\subsection*{Two stages that reject a heavy trace}

I model the top of a final polishing column for a chlorosilane product. Vapour enters the lowest of $N$ equilibrium stages at molar rate $V$, and liquid flows down at rate $L$; both rates are constant. A total condenser returns $L$ as reflux and releases distillate $D=V-L>0$. I count stages from the top and set
\begin{equation}
r=\frac{L}{V}=\frac{R}{R+1},\qquad R=\frac{L}{D},\qquad A=ar .
\end{equation}
Here $a>1$ is the volatility of the product relative to the impurity, the same on every stage. The impurity is a trace in nearly pure product, so to first order its vapour and liquid mole fractions obey $y_n=x_n/a$.

\paragraph{Smallest model.} I take $N=2$, since two stages give two successive composition steps, whose ratio I need. The impurity balances over condenser, stage 1 and stage 2, divided by $V$, are
\begin{equation}
\begin{aligned}
y_1&=x_D,\\
r x_D+y_2&=y_1+r x_1,\\
r x_1+y_3&=y_2+r x_2 .
\end{aligned}
\end{equation}
With $r x_n=A y_n$, the second line gives $y_2=(1+A-r)x_D$. The third gives $y_3=(1+A)y_2-A x_D$, hence
\begin{equation}
F_2\equiv\frac{y_3}{x_D}=A^2+(1-r)(1+A).
\end{equation}
The two steps are
\begin{equation}
y_2-y_1=(A-r)x_D,\qquad y_3-y_2=A(A-r)x_D .
\end{equation}
Both are positive because $A-r=r(a-1)$, and the second is $A$ times the first.

\paragraph{General statement.} The balance on any stage $n\ge 2$ reads $y_{n+1}-y_n=A(y_n-y_{n-1})$. I sum the steps:
\begin{equation}
F_N\equiv\frac{y_{N+1}}{x_D}=1+(A-r)\sum_{k=0}^{N-1}A^k
=A^N+(1-r)\frac{A^N-1}{A-1},
\end{equation}
where the last form needs $A\neq1$. At $N=2$ it reduces to my two-stage result. At $A=1$ the sum gives $F_N=1+N(1-r)$, which still grows without bound. For $A<1$ the geometric series converges to
\begin{equation}
F_\infty=\frac{1-r}{1-A}=\frac{1}{1-(a-1)R}.
\end{equation}
Unlimited rejection with added stages therefore requires $A\ge1$, that is
\begin{equation}
R\ge R_c=\frac{1}{a-1}.
\end{equation}
Growth is linear in $N$ at equality and geometric above it.

\paragraph{Numbers.} I assume $a=1.5$ for a model impurity, so $R_c=2$. I compare two stages with 10 stages below, at and above this threshold.

\begin{center}
\begin{tabular}{cccc}
$R$ & $A$ & $F_2$ & $F_N$, $N=10$\\ \hline
$1$ & $0.750$ & $1.44$ & $1.94$\\
$2$ & $1$ & $1.67$ & $4.33$\\
$50$ & $1.47$ & $2.21$ & $49.2$
\end{tabular}
\end{center}

In the first row, further stages cannot lift $F_N$ above $F_\infty=2$.

The number of stages $N$ is varied in the figure, which shows $F_N$ at fixed $a=1.5$ for $R=1$, $2$ and $3$, with the formulas drawn as continuous in $N$. The lowest curve levels off at $F_\infty$, the one at $R_c$ is a straight line, and the one above $R_c$ steepens with every added stage.

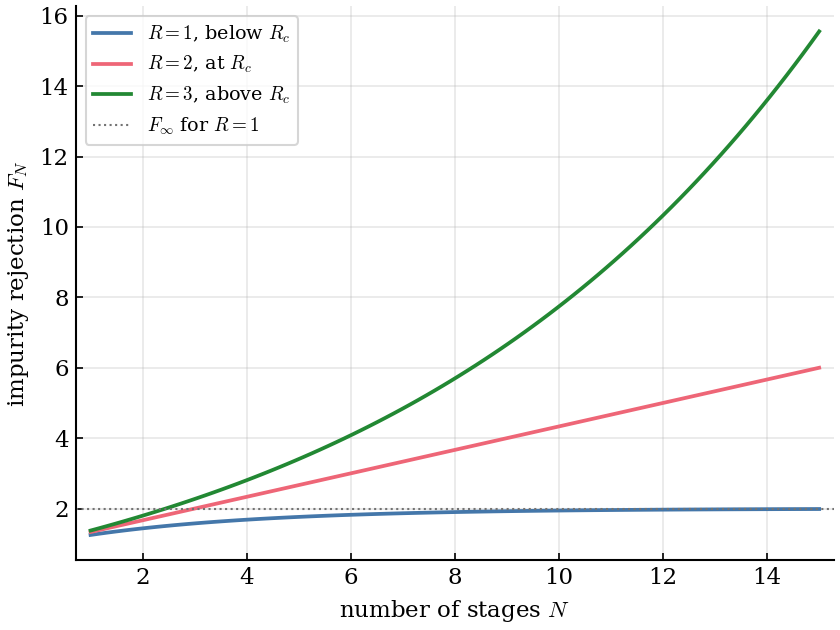

\paragraph{Near total reflux.} With $\varepsilon=1-r=1/(R+1)$, the two-stage result becomes
\begin{equation}
F_2=a^2-\varepsilon(2a+1)(a-1)+\varepsilon^2a(a-1).
\end{equation}
As $\varepsilon\to0$ it tends to $a^2$, in agreement with $F_N\to a^N$ from the general formula. At $R=50$, drawing product lowers $F_2$ from $2.25$ to $2.21$, a loss of $1.73\,\%$.